\section*{The growth-rate maximum of SiGe against germanium content: limits and scaling}

\subsection*{Model and result}

A total hydride flux $J$ (molecules per area and time) grows Si$_{1-x}$Ge$_x$ in steady state. The film composition $x$ is varied at fixed $J$ and temperature; the site density $N_s$ and the atomic density $\rho$ are taken as independent of $x$. A molecule needs two uncorrelated free sites and sticks with probability $Sv^2$, where $v$ is the free-site fraction. It deposits one atom and covers both sites with hydrogen, its remaining hydrogen leaving at once. First-order desorption frees covered sites with rate constant $k$. We take $S=S_0e^{-\beta x}$ and $k=k_0e^{\alpha x}$ with $\alpha,\beta>0$, continued formally outside $0\le x\le1$.

The growth rate is $R=JSv^2/\rho$, and the hydrogen balance $2JSv^2=N_sk(1-v)$ reads
\begin{equation}\label{eq:bal}
v^2=b(1-v),\qquad b=b_0e^{(\alpha+\beta)x},\qquad b_0=\frac{N_sk_0}{2S_0J}.
\end{equation}

\textbf{Result.} $R(x)$ has a single maximum, at
\begin{equation}\label{eq:max}
v^*=\frac{2\alpha}{2\alpha+\beta},\qquad b^*=\frac{4\alpha^2}{\beta(2\alpha+\beta)},\qquad x^*=\frac{\ln(b^*/b_0)}{\alpha+\beta}.
\end{equation}
It lies inside the alloy range for $J_0<J<J_1$, where
\begin{equation}\label{eq:win}
J_0=\frac{N_sk_0}{2S_0b^*},\qquad J_1=J_0e^{\alpha+\beta}.
\end{equation}
For $J\le J_0$ pure silicon grows fastest, and for $J\ge J_1$ pure germanium does.

\subsection*{Dimensional analysis and proof}

The balance contains $J$, $N_s$ and $k_0$ in one dimensionless group, $b_0$, while $\rho$ converts an atom flux into a velocity. The two velocity scales are the adsorption limit $R_a=JS/\rho$ and the desorption limit $R_d=N_sk/(2\rho)$, so that
\begin{equation}\label{eq:rate}
b=\frac{R_d}{R_a},\qquad R=R_av^2=R_d(1-v),\qquad v=\frac{2}{1+\sqrt{1+4/b}}.
\end{equation}

Equation~\eqref{eq:bal} gives $dv/d\ln b=v(1-v)/(2-v)$ and $b+4=(2-v)^2/(1-v)$. Since $b\propto1/J$ and $R_d$ does not contain $J$, the order of growth in the flux is
\begin{equation}
m=\left(\frac{\partial\ln R}{\partial\ln J}\right)_x=-\frac{d\ln(1-v)}{d\ln b}=\frac{v}{2-v}=\sqrt{\frac{b}{b+4}}.
\end{equation}
Differentiating $R=R_d(1-v)$ with respect to $x$ then yields
\begin{equation}\label{eq:slope}
\frac{d\ln R}{dx}=\alpha-(\alpha+\beta)m,\qquad
\frac{d^2\ln R}{dx^2}=-\frac{(\alpha+\beta)^2}{2}\,m(1-m^2)<0.
\end{equation}
As $m$ rises from 0 to 1 with $x$, the slope vanishes once, at $m^*=\alpha/(\alpha+\beta)$. Inserting this in $v=2m/(1+m)$ and $b=4m^2/(1-m^2)$ proves \eqref{eq:max}. Setting $x^*=0$ and $x^*=1$ gives \eqref{eq:win}.

\subsection*{High and low flux}

The parameters $J$, $S_0$ and $k_0$ select the regime through $b$. For $b\ll1$ (high flux or slow desorption), iteration of $v=\sqrt{b(1-v)}$ gives $v=\sqrt b-b/2+O(b^{3/2})$, hence
\begin{equation}\label{eq:small}
\frac{R}{R_d}=1-\sqrt b+\frac b2+O(b^{3/2}),\qquad
\frac{d\ln R}{dx}=\alpha-\frac{\alpha+\beta}{2}\sqrt b+O(b^{3/2}).
\end{equation}
For $b\gg1$, iteration of $v=1-v^2/b$ gives $v=1-1/b+2/b^2+O(b^{-3})$, hence
\begin{equation}
\frac{R}{R_a}=1-\frac2b+\frac5{b^2}+O(b^{-3}),\qquad
\frac{d\ln R}{dx}=-\beta+\frac{2(\alpha+\beta)}{b}+O(b^{-2}).
\end{equation}
The asymptotes $R_a$ and $R_d$ cross at $b=1$, that is at $x_c=-\ln b_0/(\alpha+\beta)$. The flux order passes through $1/2$ at $b=4/3$.

Because $b^*/b_0=J/J_0$, the peak moves logarithmically with flux and its height follows a power law:
\begin{equation}\label{eq:peak}
x^*=\frac{\ln(J/J_0)}{\alpha+\beta},\qquad
R^*=\frac{N_sk_0}{2\rho}\,\frac{\beta}{2\alpha+\beta}\left(\frac{J}{J_0}\right)^{\alpha/(\alpha+\beta)}.
\end{equation}

\subsection*{Limits of the exponents}

With $r=\beta/\alpha$, $v^*=2/(2+r)$ and $b^*=4/[r(2+r)]$. Multiplying both exponents by one factor therefore leaves $v^*$ and $b^*$ unchanged and divides $x^*$ by that factor. The crossover $b^*=1$ lies at $r=\sqrt5-1$; for smaller $r$ the peak lies beyond $x_c$, and for larger $r$ before it.

At fixed $b_0$ put $L=\ln[2/(rb_0)]$, so that $\alpha x^*=[L-\ln(1+r/2)]/(1+r)$. For $r\ll1$,
\begin{equation}
v^*=1-\frac r2+O(r^2),\qquad \alpha x^*=L-\left(L+\frac12\right)r+O(r^2L).
\end{equation}
The peak occurs on a nearly bare surface, with $x^*\to+\infty$ as $\beta\to0$ and $x^*\to0^+$ as $\alpha\to\infty$.

Likewise $L'=\ln[4/(r^2b_0)]$ gives $\beta x^*=[L'-\ln(1+2/r)]/(1+1/r)$. For $r\gg1$,
\begin{equation}
v^*=\frac2r-\frac4{r^2}+O(r^{-3}),\qquad \beta x^*=L'-\frac{L'+2}{r}+O(L'/r^2).
\end{equation}
The peak occurs on a nearly covered surface, with $x^*\to-\infty$ as $\alpha\to0$ and $x^*\to0^-$ as $\beta\to\infty$.

To second order in $x-x^*$, \eqref{eq:slope} gives $\ln(R/R^*)=-(x-x^*)^2/(2w^2)$ with
\begin{equation}
w^2=\frac{2(1+r)}{\alpha\beta(2+r)}.
\end{equation}
The width is independent of flux, and $\alpha\beta w^2$ runs from 1 at small $r$ to 2 at large $r$.

\subsection*{Temperature}

Let $k=\nu\exp[-(E_0-x\Delta E)/k_BT]$ with $0<\Delta E<E_0$, and let $\nu$, $S_0$, $\beta$ and $N_s$ be independent of $T$. Then $\alpha=\Delta E/k_BT$. Since $d\ln b^*/d\ln\alpha=2-v^*$,
\begin{equation}
\frac{d\ln J_1}{d\ln T}=\frac{E_0-\Delta E}{k_BT}+2-v^*>0.
\end{equation}
At fixed flux, $x^*$ therefore exceeds 1 below the temperature $T_1$ defined by $J_1(T_1)=J$.

\subsection*{High flux at $500\,^\circ$C}

Take $J=2 \times 10^{20}\ \mathrm{cm^{-2}\,s^{-1}}$ and a model surface with the assumed parameters $\nu=10^{13}\ \mathrm{s^{-1}}$, $E_0=2.0$~eV, $\Delta E=0.3$~eV, $S_0=0.001$, $\beta=2$, $N_s=7 \times 10^{14}\ \mathrm{cm^{-2}}$ and $\rho=5 \times 10^{22}\ \mathrm{cm^{-3}}$. All the following values belong to this model.

Here $k_0=0.918\ \mathrm{s^{-1}}$ and $\alpha=4.50$, so $v^*=0.818$, $b^*=3.68$ and $w=0.362$. The window extends from $J_0=8.72 \times 10^{16}$ to $J_1=5.82 \times 10^{19}\ \mathrm{cm^{-2}\,s^{-1}}$. The chosen flux exceeds $J_1$: $b_0=0.00161$, $x_c=0.989$ and $x^*=1.19$.

At $x=0$, \eqref{eq:rate} gives $R/R_d=0.9607$, against $0.9599$ from the first two terms of \eqref{eq:small}. From $x=0$ to $x=1$ the rate rises from $0.0618$ to $2.15$~nm/s and the flux order from $0.0200$ to $0.460$. At $x=1$ the slope $d\ln R/dx=1.51$ is still positive.

The peak of $R(x)$ climbs toward higher germanium content as the flux rises, following the line of maxima $R=(1-v^*)R_d$, which is straight on the logarithmic scale of the figure. At $500\,^\circ$C the curves for $J=10^{18}$ and $10^{19}\ \mathrm{cm^{-2}\,s^{-1}}$ peak where they cross this line, at $x^*=0.375$ and $0.729$. The curve for $J=2 \times 10^{20}\ \mathrm{cm^{-2}\,s^{-1}}$ stays above the line and rises over the whole alloy range.

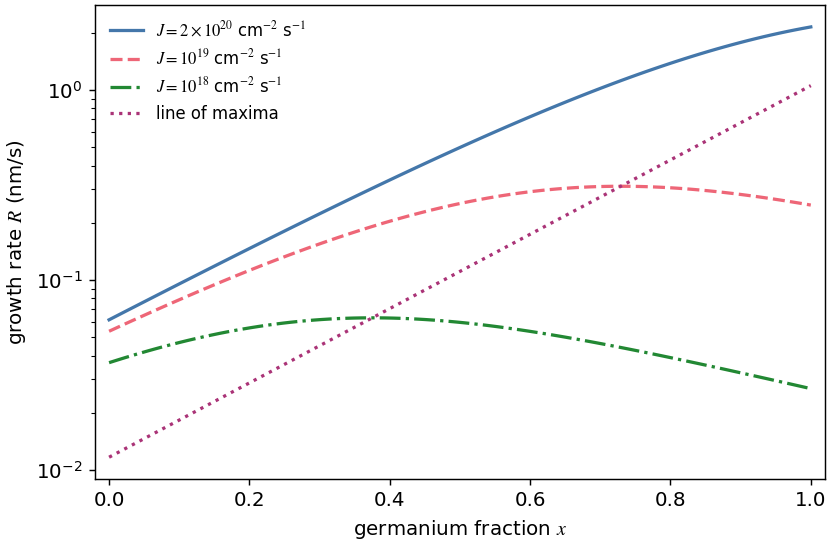

Each tenfold reduction of the flux lowers $x^*$ by $0.354$. The table lists the fastest-growing composition $x_m$ within $0\le x\le1$ and its rate.

\begin{center}
\begin{tabular}{cccc}
\hline
$J$ ($\mathrm{cm^{-2}\,s^{-1}}$) & $x^*$ & $x_m$ & $R(x_m)$ (nm/s)\\
\hline
$10^{16}$ & $-0.333$ & $0$ & $0.00188$\\
$10^{18}$ & $0.375$ & $0.375$ & $0.0632$\\
$10^{19}$ & $0.729$ & $0.729$ & $0.312$\\
$2 \times 10^{20}$ & $1.19$ & $1$ & $2.15$\\
\hline
\end{tabular}
\end{center}

Starting from the last row, the maximum re-enters the alloy range at $x=1$ when the flux is divided by $3.44$, or when the temperature is raised at fixed flux to $T_1=537\,^\circ$C.